# Sidewall coupling of two lines with a lined air gap of partial height

## Question

Two parallel tungsten bit lines have facing sidewalls 20 nm apart. An air gap takes up a fraction $f=$ 0.7 of the line height, and a solid dielectric of relative permittivity $k$ fills the rest. Inside the gap each sidewall carries a silicon nitride spacer of thickness 3 nm and relative permittivity $k_l$.

I want one number $k_\text{eff}$: the relative permittivity of a uniform filling that would give the same capacitance between the two sidewalls. Do I average the permittivities by volume, or do I add reciprocals somewhere? And if the result is an estimate, on which side of the true value does it lie?

## Answer

Add reciprocals along the path from one line to the other, and add capacitances up the height. With spacing $s$ and liner thickness $u$ per side, this gives

$$
k_\text{eff}=(1-f)\,k+\frac{f}{1-\dfrac{2u}{s}+\dfrac{2u}{s\,k_l}} .
$$

This is the parallel-tube estimate. Under the premises below it is a lower bound on the true value, and a companion upper bound follows from a similar argument.

### Premises and conventions

Let $x$ run from one sidewall ($x=0$) to the other ($x=s$), and let $y$ run up the line height, $0<y<h$. The lines are long and uniform in the third direction, so charge and capacitance are taken per unit length and marked with a prime.

1. The sidewalls are equipotentials, at $V$ for $x=0$ and at zero for $x=s$.
2. The dielectrics are linear, isotropic and free of charge, including at their interfaces. The relative permittivity is $\kappa(x,y)$, with $\kappa=1$ in the air gap.
3. The subject is the sidewall coupling: no flux crosses the planes $y=0$ and $y=h$. Fringing above and below the lines is outside this model.
4. The gap occupies a horizontal band of height $fh$. In it, each sidewall has a liner of thickness $u$, leaving air of width $s-2u>0$. The floor and roof of the gap carry no liner.
5. The remaining height $(1-f)h$ is filled with the dielectric $k$ from sidewall to sidewall.

Here $0<f<1$, $k>1$ and $k_l>1$. The effective permittivity is defined through the capacitance per length,

$$
C'=\varepsilon_0 k_\text{eff}\,\frac{h}{s}.
$$

The parallel-tube estimate adds one more assumption: no flux crosses the horizontal boundaries between the gap band and the solid dielectric. Each band is then a separate flux tube.

### Step 1: the field in one tube

Within a tube, $\kappa$ depends on $x$ alone. Try a potential $\phi(x)$ that also depends on $x$ alone. Its field is horizontal, so no flux passes through the top or bottom of the tube. Gauss's law without free charge becomes

$$
\frac{dD}{dx}=0,\qquad D=-\varepsilon_0\kappa(x)\frac{d\phi}{dx}.
$$

Thus $D$ has the same value in every layer of the tube, which also satisfies the condition on the normal component at each liner surface. The potential drop is

$$
V=\int_0^s\left(-\frac{d\phi}{dx}\right)dx
=\frac{D}{\varepsilon_0}\int_0^s\frac{dx}{\kappa(x)} .
$$

This trial potential is the solution. If a second one existed, the difference $\psi$ would vanish on both sidewalls and carry no flux through the top or bottom. Integration by parts would then give $\int\kappa|\nabla\psi|^2\,dx\,dy=0$, so $\psi$ would be constant, and therefore zero.

### Step 2: the gap tube

The path crosses liner, air and liner:

$$
\int_0^s\frac{dx}{\kappa}
=\frac{u}{k_l}+(s-2u)+\frac{u}{k_l}
=s-2u\left(1-\frac1{k_l}\right)\equiv s_a .
$$

The length $s_a$ is the width of an unlined air gap with the same capacitance per area. The displacement in this tube is

$$
D_g=\frac{\varepsilon_0V}{s_a}.
$$

This is where reciprocals enter. The layers share the same $D$, while their voltage drops add.

### Step 3: the solid tube

Here $\kappa=k$ all the way across, so the integral is $s/k$ and

$$
D_s=\frac{\varepsilon_0 kV}{s}.
$$

### Step 4: adding the tubes

The surface charge density on the sidewall at $x=0$ equals $D$ at that wall. The charge per length is therefore each displacement times the height of its tube:

$$
Q'=fh\,D_g+(1-f)h\,D_s
=\varepsilon_0V\frac{h}{s}\left[f\frac{s}{s_a}+(1-f)k\right].
$$

Dividing by $V$ and comparing with the definition of $k_\text{eff}$ gives

$$
k_\text{eff}=(1-f)k+f\frac{s}{s_a},
\qquad
\frac{s_a}{s}=1-\frac{2u}{s}+\frac{2u}{s k_l},
$$

which is the stated formula. The height $h$ has cancelled.

### Step 5: why the estimate is a lower bound

Now drop the assumption that the tubes are separated, and keep premises 1 to 5. Let $\phi$ be the true potential, $\mathbf E=-\nabla\phi$ the true field, $\mathbf D=\varepsilon_0\kappa\mathbf E$ its displacement and $C'$ the true capacitance. Let $\mathbf D_t$ be the tube displacement found above, and $C'_t$ its capacitance.

The tube displacement is an admissible flux pattern. It is horizontal and constant within each tube, so its divergence vanishes there. At the horizontal boundary between tubes its normal component is zero on both sides.

Three integrals over the area between the sidewalls are needed.

**The mixed integral.** Since $\mathbf D_t$ has no divergence, integration by parts leaves the sidewall at potential $V$:

$$
\int\mathbf D_t\cdot\mathbf E\,dx\,dy=V Q'_t=C'_tV^2 .
$$

**The true field.** The same argument with $\mathbf D$ in place of $\mathbf D_t$ gives

$$
\int\mathbf D\cdot\mathbf E\,dx\,dy=C'V^2 .
$$

**The tube field.** In each tube, step 1 gives $\int D_t^2/(\varepsilon_0\kappa)\,dx=D_tV$. Multiplying by the tube heights and adding,

$$
\int\frac{|\mathbf D_t|^2}{\varepsilon_0\kappa}\,dx\,dy=VQ'_t=C'_tV^2 .
$$

Expand a square that cannot be negative:

$$
0\le\int\frac{|\mathbf D_t-\mathbf D|^2}{\varepsilon_0\kappa}\,dx\,dy
=C'_tV^2-2C'_tV^2+C'V^2=(C'-C'_t)V^2 .
$$

Hence $C'\ge C'_t$: **the parallel-tube estimate does not exceed the true sidewall coupling.**

For $u>0$ the inequality is strict. The tube field in the air is $V/s_a$, whereas in the solid beside it the field is $V/s$. These tangential fields differ because $s_a<s$, so the tube field cannot be the true electrostatic field. As $u\to0$, or for $k_l=1$, both fields become $V/s$, and the estimate becomes the solution $(1-f)k+f$.

### Step 6: an upper bound

Take a trial potential $\phi_t(x)$ that has the correct values on the sidewalls but does not vary with height. Because $\phi_t$ and $\phi$ agree on the sidewalls, integration by parts gives

$$
\int\varepsilon_0\kappa\,\nabla\phi_t\cdot\nabla\phi\,dx\,dy=C'V^2 .
$$

Expanding $\int\varepsilon_0\kappa|\nabla\phi_t-\nabla\phi|^2\,dx\,dy\ge0$ then yields

$$
C'V^2\le\int\varepsilon_0\kappa|\nabla\phi_t|^2\,dx\,dy
=\varepsilon_0h\int_0^s m(x)\left(\frac{d\phi_t}{dx}\right)^2dx,
$$

where $m(x)$ is the average of $\kappa$ over the height at position $x$. Its values are

$$
m_l=fk_l+(1-f)k\quad\text{over the liner widths},\qquad
m_0=f+(1-f)k\quad\text{over the air width}.
$$

By the Cauchy–Schwarz inequality,

$$
V^2\le\int_0^s m\left(\frac{d\phi_t}{dx}\right)^2dx\;\int_0^s\frac{dx}{m},
$$

with equality when $d\phi_t/dx$ is proportional to $1/m$. This choice gives the lowest bound within the trial family:

$$
k_\text{up}=\left[\frac{2u}{s\,m_l}+\frac{1-2u/s}{m_0}\right]^{-1}.
$$

So the true value for this geometry satisfies $k_\text{eff}\le k_\text{true}\le k_\text{up}$.

This also settles the question about averaging by volume. A linear trial potential, $d\phi_t/dx=-V/s$, turns the energy bound into the volume average

$$
k_\text{vol}=\frac{2u}{s}m_l+\left(1-\frac{2u}{s}\right)m_0 .
$$

The volume average is therefore an upper bound too, but it cannot lie below $k_\text{up}$.

### What the liner does to the benefit of the gap

Differentiate the tube estimate with respect to the gap fraction:

$$
\frac{\partial k_\text{eff}}{\partial f}=\frac{s}{s_a}-k .
$$

Making the gap taller lowers the estimate when $k>s/s_a$. Without a liner this condition is $k>1$; the liner raises the threshold because it shortens $s_a$. Relative to an unlined gap of the same height, the liner adds

$$
\Delta k=f\left(\frac{s}{s_a}-1\right).
$$

### If the spacer covers the full line height

Premise 5 changes if the spacers continue past the gap. The solid tube then also has liner, dielectric and liner in series, and step 1 gives

$$
k_\text{eff}^\text{full}
=\frac{1-f}{\dfrac{1-2u/s}{k}+\dfrac{2u}{s k_l}}
+\frac{f}{1-\dfrac{2u}{s}+\dfrac{2u}{s k_l}} .
$$

The proof in step 5 still applies, since the new tube displacement is again horizontal and constant within each tube. In the upper bound, $m_l$ becomes $k_l$, because the liner layers now have that permittivity at every height.

### Numerical illustration

Take $s=$ 20 nm, $u=$ 3 nm and $f=$ 0.7. For a model of the bit-line cell, use an assumed $k=$ 4 for the solid dielectric and an assumed $k_l=$ 7 for the nitride spacers. The results below belong to this model.

The equivalent air width is $s_a=$ 14.9 nm, so $s/s_a=$ 1.35. The two tubes contribute

- solid dielectric: $(1-f)k=$ 1.20;
- lined gap: $f\,s/s_a=$ 0.942.

Their sum is **$k_\text{eff}=$ 2.14**. Of this, the liner accounts for $\Delta k=$ 0.242.

The bounds for the two spacer geometries are:

| Spacer extent | Tube estimate (lower bound) | Upper bound |
|---|---:|---:|
| Gap height | 2.14 | 2.39 |
| Full line height | 2.32 | 2.43 |

For spacers of gap height, the volume average would be 3.16, which lies above the upper bound. Compared with the same space filled entirely by the solid dielectric, the sidewall coupling in this geometry is between 53.6 % and 59.9 %.

The plot below shows both bounds and the volume average against the gap fraction $f$ for spacers of gap height, with $s=$ 20 nm, $u=$ 3 nm, $k=$ 4 and $k_l=$ 7 held fixed. The two bounds meet at both ends, where only one tube is left, and enclose the true value in between. The volume average moves farther above them as the gap gets taller.

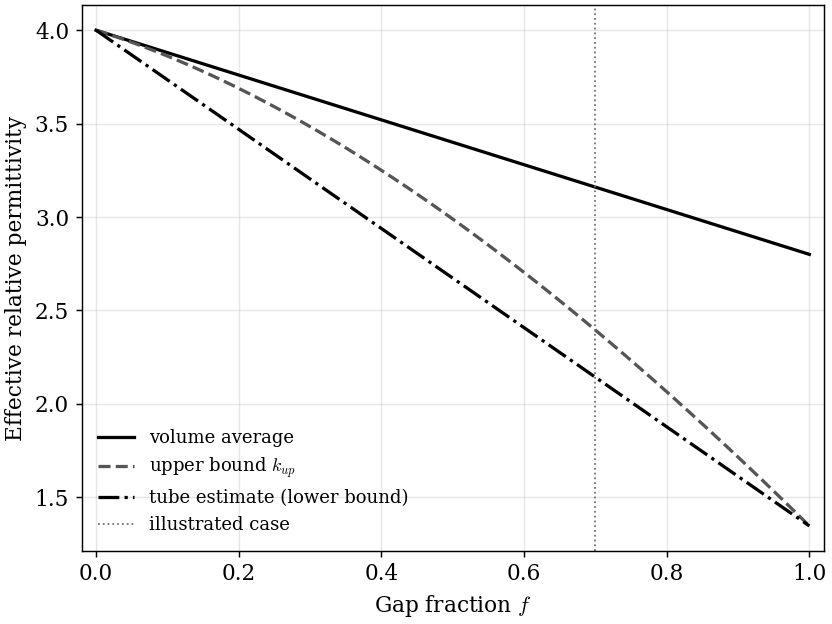

